# Ionic hopping conductivity in a memory oxide: one law, four Arrhenius slopes

## System, conventions and result

Take a model memory oxide with the fluorite structure. Its oxygen sites form a simple cubic lattice, and mobile oxygen vacancies carry the ionic current. Four kinds of defect enter:

- free vacancies, charge $q=+2e$ relative to the perfect lattice;
- oxygen interstitials, charge $-2e$, taken as immobile and formed together with vacancies as anion Frenkel pairs;
- acceptor dopants, charge $-2e$, fixed in place, each able to bind one vacancy in a neutral pair;
- fixed donors, whose positive charge is counted in units of $2e$.

All amounts are numbers per oxygen site: $x_V$ for free vacancies, $x_I$ for interstitials, $x_A$ for free acceptors, $x_P$ for bound pairs, $x_D$ for donor charge, and $c_A=x_A+x_P$ for all acceptors, with $x_D<c_A$. All are far below 1. Electrons and holes are left out of the charge balance, which then reads

$$x_V+x_D=x_I+x_A .$$

A vacancy hops to any one of $z$ neighbouring sites at distance $a$, with the rate per neighbour

$$w=\nu_0\,e^{S_m/k}\,e^{-H_m/kT}.$$

Here $\nu_0$ is the attempt frequency, and $S_m$ and $H_m$ are the migration entropy and enthalpy. $H_f>0$ is the enthalpy to form one Frenkel pair, and $H_a>0$ is the enthalpy to split one bound pair. All enthalpies and entropies are constants, as are $\nu_0$, $a$ and the site density $N$.

With $c=x_V$, the conductivity obeys

$$\boxed{\sigma T=\frac z6\,\frac{N c(1-c)\,q^2a^2\nu_0}{k}\;e^{S_m/k}\,e^{-H_m/kT}}$$

The Arrhenius energy is defined as $E_\sigma=-k\,\dfrac{d\ln(\sigma T)}{d(1/T)}$. Its limits are:

| Regime | $E_\sigma$ |
|---|---|
| Extrinsic: dopant fixes $x_V$ | $H_m$ |
| Intrinsic: Frenkel pairs fix $x_V$ | $H_m+H_f/2$ |
| Association, no donors | $H_m+H_a/2$ |
| Association, surplus of free acceptors | $H_m+H_a$ |

## Derivation 1: count the hops, balance the reactions

### Step 1: current in a field

Let a field $E$ make the angle $\theta_j$ with the hop to neighbour $j$. The saddle point lies halfway, so the field lowers the barrier by half the work done over the whole hop:

$$w_j=w\,\exp\!\left(\frac{qEa\cos\theta_j}{2kT}\right).$$

A hop needs a vacancy on the starting site and an oxygen ion on the target site. With independent occupation of the two sites, this has probability $c(1-c)$. Each hop moves charge $q$ by $a\cos\theta_j$ along the field, so the current density is

$$j=Nc(1-c)\,q\,a\,w\sum_{j=1}^{z}\cos\theta_j\,\exp\!\left(\frac{qEa\cos\theta_j}{2kT}\right).$$

Expand for $qEa\ll 2kT$. The zeroth-order term vanishes because neighbours come in opposite pairs. In a cubic lattice the three axes are equivalent, so $\sum_j\cos^2\theta_j=z/3$. The linear term gives

$$\sigma=\frac jE=Nc(1-c)\,\frac{q^2a^2w}{2kT}\cdot\frac z3=\frac z6\,\frac{Nc(1-c)q^2a^2w}{kT}.$$

Multiplying by $T$ and inserting $w$ gives the boxed law.

### Step 2: Frenkel pairs without association

Frenkel pairs form at a rate $k_1$ per site and recombine at a rate $k_2x_Vx_I$. In equilibrium the two rates are equal:

$$x_Vx_I=K_F=\frac{k_1}{k_2}\propto e^{-H_f/kT}.$$

Formation and recombination pass the same saddle, so its enthalpy cancels in the ratio and $H_f$ remains. Without donors or bound pairs, charge balance is $x_V=K_F/x_V+c_A$, with the positive solution

$$x_V=\frac{c_A}{2}+\sqrt{\frac{c_A^2}{4}+K_F}.$$

- For $K_F\ll c_A^2$, $x_V\to c_A$. The concentration is constant, and $E_\sigma=H_m$.
- For $K_F\gg c_A^2$, $x_V\to\sqrt{K_F}$. The square root halves the enthalpy, and $E_\sigma=H_m+H_f/2$.

### Step 3: association without Frenkel pairs

Bound pairs split at a rate $k_3x_P$ and form at a rate $k_4x_Vx_A$. Their balance is

$$\frac{x_Vx_A}{x_P}=K_D=\frac{k_3}{k_4}\propto e^{-H_a/kT}.$$

Charge balance now gives $x_A=x_V+x_D$, hence $x_P=c_A-x_D-x_V$. Insertion yields

$$x_V^2+(x_D+K_D)\,x_V-K_D(c_A-x_D)=0,$$

$$x_V=\frac{-(x_D+K_D)+\sqrt{(x_D+K_D)^2+4K_D(c_A-x_D)}}{2}.$$

- **No donors.** For $x_D=0$ and $K_D\ll c_A$, $x_V\to\sqrt{K_Dc_A}$. Each split pair supplies one vacancy and one free acceptor, and $E_\sigma=H_m+H_a/2$.
- **Surplus of free acceptors.** Donors keep at least $x_D$ acceptors free. For $K_D\ll x_D$ and $K_D(c_A-x_D)\ll x_D^2$,

$$x_V\to K_D\,\frac{c_A-x_D}{x_D}.$$

The free-acceptor concentration is then pinned at $x_D$, no square root appears, and $E_\sigma=H_m+H_a$.

This has the algebra of donor freeze-out in a semiconductor: half the binding energy without compensation, all of it with compensation.

## Derivation 2: diffusion without a field, then free energy

### Step 1: diffusion coefficient

Set the field to zero and let the vacancy fraction vary slowly in space. Let $n_i$ be 1 for a vacancy on site $i$ and 0 otherwise. The mean net hop rate from site $i$ to site $j$ is

$$w\langle n_i(1-n_j)\rangle-w\langle n_j(1-n_i)\rangle=w\left(\langle n_i\rangle-\langle n_j\rangle\right).$$

The products cancel. With hop vectors $\mathbf a_j$,

$$\frac{\partial c}{\partial t}=w\sum_{j=1}^{z}\left[c(\mathbf r+\mathbf a_j)-c(\mathbf r)\right]\simeq\frac w2\sum_{j=1}^{z}(\mathbf a_j\cdot\nabla)^2c=\frac{z a^2w}{6}\,\nabla^2c .$$

First-order terms cancel between opposite neighbours, and cubic symmetry supplies the factor $1/3$. Thus $D=za^2w/6$.

### Step 2: conductivity from a state with no current

Put the sample in a static uniform field $E$ along $x$, with contacts that block ions. In equilibrium a site holds either zero or one vacancy, so

$$c(x)=\frac{1}{1+\exp\left[(g-qEx)/kT\right]},\qquad \frac{dc}{dx}=\frac{qE}{kT}\,c(1-c),$$

where $g$ is the vacancy free enthalpy at $x=0$, measured from the chemical potential. Drift and diffusion cancel:

$$0=\sigma E-qND\frac{dc}{dx}\quad\Rightarrow\quad \sigma=\frac{q^2ND\,c(1-c)}{kT}.$$

Inserting $D$ gives the boxed law again, with no hop rate in a field having been used.

### Step 3: defect equilibrium from minimum free energy

Let there be $r$ interstitial sites per oxygen site and $M$ equivalent positions for a vacancy bound to an acceptor. Define $s(x)=-x\ln x-(1-x)\ln(1-x)$. Up to a constant, the free enthalpy per oxygen site is

$$G=x_Ig_f-x_Pg_a-kT\left[s(x_V)+r\,s\!\left(\frac{x_I}{r}\right)+c_A\,s\!\left(\frac{x_P}{c_A}\right)+x_P\ln M\right],$$

with $g_f=H_f-TS_f$, $g_a=H_a-TS_a$ and, from charge balance, $x_V=c_A-x_D-x_P+x_I$. Here $S_f$ and $S_a$ are the entropies of pair formation and pair splitting, apart from the counting of positions. Since $Mc_A\ll1$, all oxygen sites are counted as open to free vacancies.

Setting $\partial G/\partial x_I=0$ and $\partial G/\partial x_P=0$ gives

$$\frac{x_Vx_I}{(1-x_V)(r-x_I)}=e^{-g_f/kT},\qquad \frac{x_Vx_A}{x_P(1-x_V)}=\frac{e^{-g_a/kT}}{M}.$$

For small fractions these become

$$x_Vx_I=K_F=r\,e^{S_f/k}e^{-H_f/kT},\qquad \frac{x_Vx_A}{x_P}=K_D=\frac{e^{S_a/k}}{M}\,e^{-H_a/kT}.$$

### Step 4: one slope formula for all regimes

Combine both equilibria in the charge balance:

$$x_V+x_D=\frac{K_F}{x_V}+\frac{c_A}{1+x_V/K_D}.$$

The left side rises with $x_V$ and the right side falls, so there is one solution. Differentiate with respect to $b=-1/kT$ and write $\ell=d\ln x_V/db$. The parts are

$$\frac{dx_I}{db}=x_I(H_f-\ell),\qquad \frac{dx_A}{db}=u\,(H_a-\ell),\qquad u=\frac{x_Ax_P}{c_A}.$$

Since $x_D$ is fixed, $x_V\ell=x_I(H_f-\ell)+u(H_a-\ell)$. Solving for $\ell$, and using $c(1-c)\simeq c$ for small $c$, gives

$$\boxed{E_\sigma=H_m+\frac{H_fx_I+H_au}{x_V+x_I+u}}$$

The four limits follow by inspection:

- **Extrinsic:** $x_I$ and $u$ are far below $x_V$, so the fraction vanishes.
- **Intrinsic:** $x_I\simeq x_V$ and $u\ll x_V$, so it is $H_f/2$.
- **Association, no donors:** $x_I\ll x_V$, $x_A\simeq x_V$ and $x_P\simeq c_A$. Then $u\simeq x_V$, and it is $H_a/2$.
- **Association, surplus:** $x_I\ll x_V$ and $u\gg x_V$, so it is $H_a$.

## Worked numbers for the model oxide

All parameters here are assumed. The oxygen spacing is $a=$ 0.25 nm and $\nu_0=$ 10¹³ s⁻¹. The enthalpies are $H_m=$ 0.6 eV, $H_f=$ 2.2 eV and $H_a=$ 0.5 eV; the entropies are $S_m/k=$ 1, $S_f/k=$ 2 and $S_a/k=$ 1. The acceptor fraction is $c_A=$ 10⁻⁶, and the case with donors has $x_D=$ 5 × 10⁻⁷.

The geometry sets $z=6$, $N=1/a^3$, $r=1/2$ and $M=8$. The acceptor density is therefore 6.40 × 10¹⁶ cm⁻³.

For each row, solve the combined charge balance for $x_V$, then use the two boxed formulas.

| Regime | $T$ (K) | $x_V$ | $\sigma$ (S/cm) | $E_\sigma$ (eV) | Limit (eV) |
|---|---|---|---|---|---|
| Intrinsic, $x_D=0$ | 1400 | 2.11 × 10⁻⁴ | 0.00844 | 1.70 | 1.70 |
| Extrinsic, $x_D=0$ | 700 | 9.89 × 10⁻⁷ | 5.47 × 10⁻⁷ | 0.607 | 0.6 |
| Association, $x_D=0$ | 300 | 3.61 × 10⁻⁸ | 8.11 × 10⁻¹⁴ | 0.845 | 0.850 |
| Association, with donors | 300 | 1.35 × 10⁻⁹ | 3.02 × 10⁻¹⁵ | 1.10 | 1.10 |

At 300 K the donors lower the conductivity by a factor of 26.8 and raise the Arrhenius energy at the same time.

Temperature $T$ is varied in the plot of $E_\sigma$ from the slope formula, at fixed $c_A=$ 10⁻⁶, without donors and with $x_D=$ 5 × 10⁻⁷; all other parameters are those given above. On cooling, both curves fall from the intrinsic limit of 1.70 eV to a minimum close to $H_m=$ 0.6 eV. They then separate and rise towards the two association limits, 0.850 eV without donors and 1.10 eV with them.

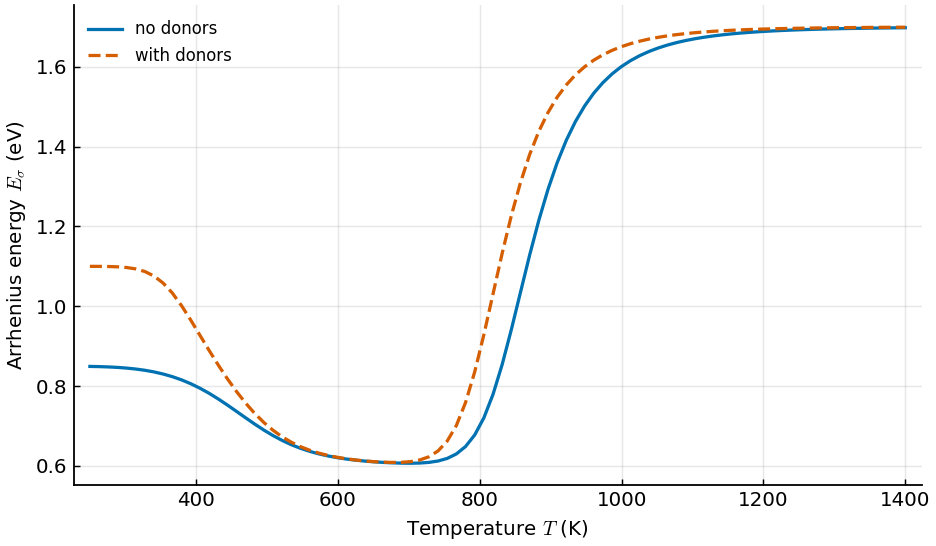

Two consequences matter when reading a plot:

1. **Plot $\sigma T$, not $\sigma$.** Since $\ln\sigma=\ln(\sigma T)-\ln T$, the slope of $\ln\sigma$ yields $E_\sigma-kT$. At 700 K this is lower than $E_\sigma$ by 0.0603 eV.
2. **Stay in the linear field range.** For $z=6$ and a field along a cubic axis, Derivation 1 gives $j\propto\sinh(qEa/2kT)$. At $E=2kT/(qa)$, which is 1.03 × 10⁶ V/cm at 300 K, the current is 1.18 times its ohmic extrapolation.

## What each route assumes

**Both routes** assume a cubic lattice of equivalent sites, one hop distance, and a hop rate that does not depend on the other vacancies apart from the blocking of filled target sites. Both take bound vacancies and interstitials as immobile, defect reactions as equilibrated at each temperature, and defect fractions as small in the regime formulas.

**Derivation 1** also assumes:

- independent occupation of neighbouring sites while current flows;
- a saddle point halfway along the hop, and $qEa\ll2kT$;
- rate laws proportional to the reacting concentrations, with forward and reverse reactions passing the same saddle;
- either Frenkel pairs or association, but not both, in each regime.

**Derivation 2** also assumes:

- a vacancy fraction that varies slowly over one hop distance;
- a current that is the sum of a drift term linear in the field and a diffusion term linear in the gradient, with the same coefficients in and out of equilibrium;
- independent site occupation in equilibrium, used in both $c(x)$ and the entropy.

Its diffusion step needs no independence of neighbouring sites, because the products $n_in_j$ cancel. Its slope formula treats Frenkel pairs and association together, so it also covers the transitions between regimes.